# Film modulus and thermal expansion from wafer curvature

## The problem

A tungsten film of thickness $h_f$ = 300 nm is cooled from 450 °C on two substrates, each of thickness $h_s$ = 775 µm. Wafer A is Si(001). Wafer B is an isotropic model substrate with an assumed biaxial modulus $M_B$ = 200 GPa and an assumed expansion coefficient $\alpha_B$ = 7.0 ppm/K.

The table gives the curvature $\kappa$ relative to the bare substrate. Curvature is positive when the film side is concave, and stress is positive in tension. The readings are made for this exercise and rounded as data are, so the parameters inferred from them describe a model film and are not measured properties of tungsten.

| $T$ (°C) | $\kappa_A$ (km⁻¹) | $\kappa_B$ (km⁻¹) |
|---|---|---|
| 450 | 0.05 | 0.03 |
| 350 | 1.76 | -2.07 |
| 250 | 3.57 | -4.30 |
| 150 | 5.46 | -6.43 |
| 50 | 7.19 | -8.50 |

Each reading has an independent error with standard uncertainty $u_\kappa$ = 0.05 km⁻¹, and the temperatures are taken as error-free. Find the film's biaxial modulus $M_f$, its expansion coefficient $\alpha_f$, its stress-free temperature $T_0$ and its stress on silicon at 25 °C, each with its uncertainty.

## From temperature to stress

Take the film as uniform, isotropic, linearly elastic and bonded to the substrate, with $h_f \ll h_s$. Strains and deflections are small, and we consider points far from the wafer edge. The free surface makes the normal stress zero, and the two in-plane stresses share one value $\sigma$. With Young's modulus $E$ and Poisson's ratio $\nu$, Hooke's law gives the in-plane elastic strain $(1-\nu)\sigma/E$.

A thick substrate imposes its own thermal strain on the film. Counting strains from the stress-free state at $T_0$,

$$\frac{1-\nu}{E}\,\sigma+\int_{T_0}^{T}\alpha_f\,dT'=\int_{T_0}^{T}\alpha_s\,dT',$$

where $\alpha_s$ is the substrate's expansion coefficient. Hence

$$\sigma(T)=M_f\int_{T_0}^{T}(\alpha_s-\alpha_f)\,dT',\qquad M_f=\frac{E}{1-\nu}.\tag{1}$$

The film thickness does not appear. Cooling below $T_0$ puts the film in tension if $\alpha_f>\alpha_s$. Because $E$ and $\nu$ enter through $M_f$, the stress cannot separate them.

## From stress to curvature

Measure $z$ from the substrate's midplane, with the film at $z=h_s/2$. The substrate has biaxial modulus $M_s$ and elastic strain $\varepsilon_0-\kappa z$. Force and moment balance require

$$\sigma h_f+M_sh_s\varepsilon_0=0,\qquad \sigma h_f\frac{h_s}{2}-\frac{M_sh_s^3}{12}\,\kappa=0.$$

The second condition is Stoney's equation,

$$\sigma=Q\kappa,\qquad Q=\frac{M_sh_s^2}{6h_f}.\tag{2}$$

The two conditions also define "thick". The substrate's elastic strain under the film is $\varepsilon_0-\kappa h_s/2=-4\sigma h_f/(M_sh_s)$. Adding it to the imposed strain divides the stress in (1) by $1+\eta$, where

$$\eta=\frac{4M_fh_f}{M_sh_s}.$$

Equation (1) therefore requires $\eta\ll1$, which we check once $M_f$ is known.

For Si(001), zero normal stress makes the normal strain $-2C_{12}/C_{11}$ times the in-plane strain, so

$$M_A=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.$$

The compiled values $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018) give $M_A$ = 180.2 GPa. The compiled expansion coefficient is $\alpha_A$ = 2.6 ppm/K (Kaye and Laby, at 293 K).

## Inverting the data

The model holds all moduli and expansion coefficients constant from 25 to 450 °C and gives the film the same $M_f$ and $\alpha_f$ on both wafers. On wafer $j$, equations (1) and (2) then give a straight line:

$$\kappa_j=b_j\,(T-T_{0,j}),\qquad s_j\equiv Q_jb_j=M_f(\alpha_j-\alpha_f).\tag{3}$$

For $n=5$ readings with means $\bar T$ and $\bar\kappa$, least squares gives on each wafer

$$b=\frac{1}{S}\sum_i(T_i-\bar T)\,\kappa_i,\qquad S=\sum_i(T_i-\bar T)^2,\qquad T_0=\bar T-\frac{\bar\kappa}{b}.$$

| Quantity | Wafer A | Wafer B |
|---|---|---|
| $Q$ (GPa m) | 60.13 | 66.74 |
| $b$ (km⁻¹ K⁻¹) | −0.01798 | 0.02142 |
| $s$ (MPa/K) | −1.081 | 1.429 |
| $T_0$ (°C) | 450.6 | 448.6 |
| $\chi^2$ | 3.4 | 2.6 |

Here $\chi^2$ is the sum of squared residuals divided by $u_\kappa^2$. Its expected value for a straight line is $n-2=3$, and both fits lie within one standard deviation, $\sqrt6$, of that value.

Wafer A alone cannot separate $M_f$ from $\alpha_f$: all pairs with the same product $M_f(\alpha_A-\alpha_f)$ give the same line. Wafer B supplies the second equation. With $\Delta\alpha=\alpha_B-\alpha_A$, the solution of (3) is

$$M_f=\frac{s_B-s_A}{\Delta\alpha},\qquad \alpha_f=w\,\alpha_A+(1-w)\,\alpha_B,\qquad w=\frac{s_B}{s_B-s_A}.\tag{4}$$

The slopes have opposite signs, so $w$ = 0.569 lies between 0 and 1, and $\alpha_f$ lies between the two substrate values. Equation (4) gives $M_f$ = 571 GPa and $\alpha_f$ = 4.49 ppm/K.

This solution is the single crossing of the two curves $M_f=s_j/(\alpha_j-\alpha_f)$, plotted against a trial $\alpha_f$ with the slopes held at $s_A$ = −1.081 MPa/K and $s_B$ = 1.429 MPa/K. Every point on a curve fits that wafer's readings equally well. As $\alpha_f$ increases, the modulus required by wafer A falls and that required by wafer B rises, so only one pair fits both.

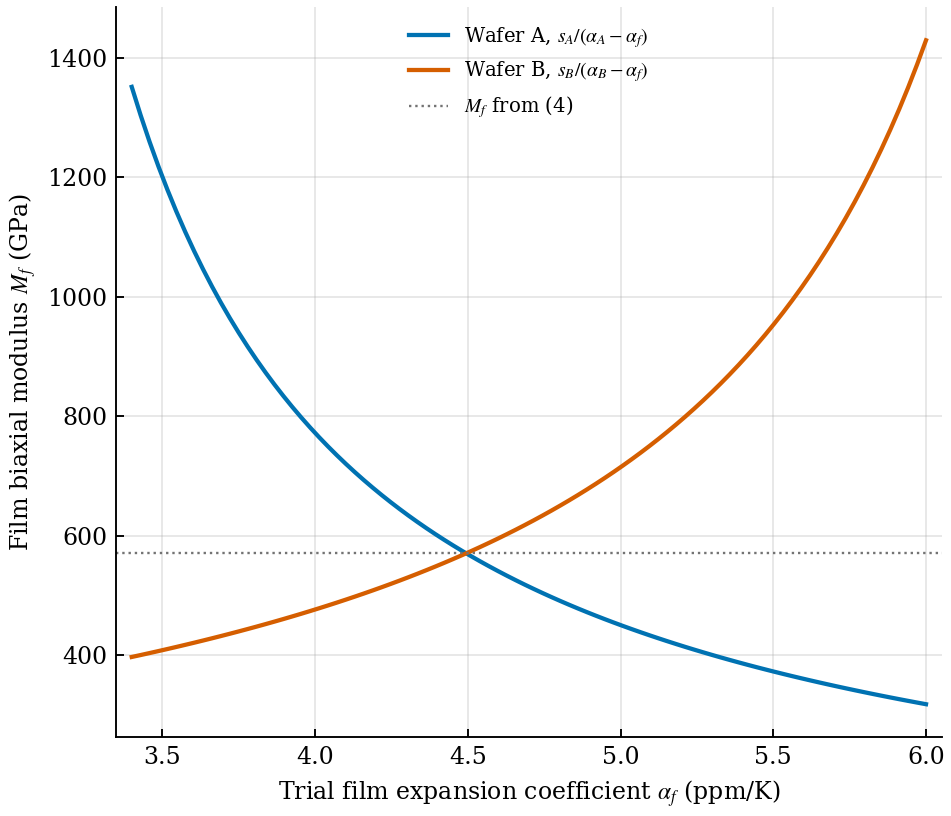

## How the errors carry through

We work to first order in the errors $\delta$ and write $u$ for a standard uncertainty.

**Curvature noise.** Both $\bar\kappa$ and $b$ are linear in the readings, with variances $u_\kappa^2/n$ and $u_\kappa^2/S$. They are uncorrelated because $\sum_i(T_i-\bar T)=0$. The fitted line $\hat\kappa(T)=\bar\kappa+b(T-\bar T)$ thus has the uncertainty

$$u[\hat\kappa(T)]=u_\kappa\sqrt{\frac1n+\frac{(T-\bar T)^2}{S}}.\tag{5}$$

An error in the line moves its zero by $-\delta\hat\kappa(T_0)/b$, so $u(T_0)=u[\hat\kappa(T_0)]/|b|$. This is 2.2 K for wafer A and 1.8 K for wafer B. Both values of $T_0$ agree with the starting temperature within one standard uncertainty. Errors in thicknesses and moduli do not affect $T_0$, since $Q$ does not enter it.

**Stress slopes.** By (2) and (3), the relative error of a slope is

$$e_j\equiv\frac{\delta s_j}{s_j}=\frac{\delta b_j}{b_j}+\frac{\delta M_j}{M_j}+2\,\frac{\delta h_{s,j}}{h_{s,j}}-\frac{\delta h_f}{h_f}.\tag{6}$$

The relative error of the stress $\sigma=Q\hat\kappa$ has the same form, with $\delta\hat\kappa/\hat\kappa$ in place of $\delta b/b$.

**Film parameters.** Differentiating (3) gives

$$s_je_j=(\alpha_j-\alpha_f)\,\delta M_f+M_f\,(\delta\alpha_j-\delta\alpha_f).$$

Subtracting the equation for A from that for B removes $\delta\alpha_f$. Adding them with weights $w$ for A and $1-w$ for B removes $\delta M_f$. With $s_A=-(1-w)M_f\Delta\alpha$ and $s_B=wM_f\Delta\alpha$, the results are

$$\frac{\delta M_f}{M_f}=(1-w)\,e_A+w\,e_B-\frac{\delta\alpha_B-\delta\alpha_A}{\Delta\alpha},\tag{7}$$

$$\delta\alpha_f=w(1-w)\,\Delta\alpha\,(e_A-e_B)+w\,\delta\alpha_A+(1-w)\,\delta\alpha_B.\tag{8}$$

A scale error common to both wafers, $e_A=e_B$, passes fully into $M_f$ and cancels from $\alpha_f$.

**Error budget.** Assume a film-thickness uncertainty of 2 %, common to both wafers. For each substrate, assume independent uncertainties of 2 µm in thickness, 1 % in modulus and $u_\alpha$ = 0.1 ppm/K in expansion coefficient. Independent contributions add in quadrature. The last column refers to the stress on silicon at 25 °C.

| Source | $u(M_f)/M_f$ (%) | $u(\alpha_f)$ (ppm/K) | $u(\sigma)/\sigma$ (%) |
|---|---|---|---|
| Curvature noise | 0.57 | 0.012 | 0.55 |
| Film thickness | 2.00 | 0 | 2.00 |
| Substrate thicknesses | 0.37 | 0.008 | 0.52 |
| Substrate moduli | 0.71 | 0.015 | 1.00 |
| Substrate expansion | 3.21 | 0.071 | 0 |
| Total | 3.91 | 0.074 | 2.36 |

## Results and consequences

The model film has

- $M_f$ = 571 ± 22 GPa,
- $\alpha_f$ = 4.49 ± 0.07 ppm/K,
- $T_0$ = 451 ± 2 °C on silicon,
- a tensile stress of 460 ± 11 MPa on silicon at 25 °C.

The inferred modulus gives $\eta_A$ = 0.49 % and $\eta_B$ = 0.44 %. Omitting $\eta$ acts as a slope error $e_j=-\eta_j$, which by (7) makes $M_f$ too low by 0.46 %. This is less than a fifth of its total uncertainty, so the thick-substrate premise is consistent with the result.

The stress has a smaller relative uncertainty than the modulus. Inserting $M_f$, $\alpha_f$ and $\alpha_A$ into (1) as if their errors were independent would give 7.7 % instead of 2.4 %. Their errors are correlated, because (4) forces the product $M_f(\alpha_A-\alpha_f)$ to equal the measured slope $s_A$ whatever substrate coefficients are used.

Substrate expansion is the largest entry in the budgets of both $M_f$ and $\alpha_f$. Its contribution to $u(M_f)/M_f$ is $\sqrt2\,u_\alpha/\Delta\alpha$. Reducing it to the size of the film-thickness contribution, at the same $u_\alpha$, takes a second substrate with $\Delta\alpha$ = 7.1 ppm/K in place of the present 4.4 ppm/K.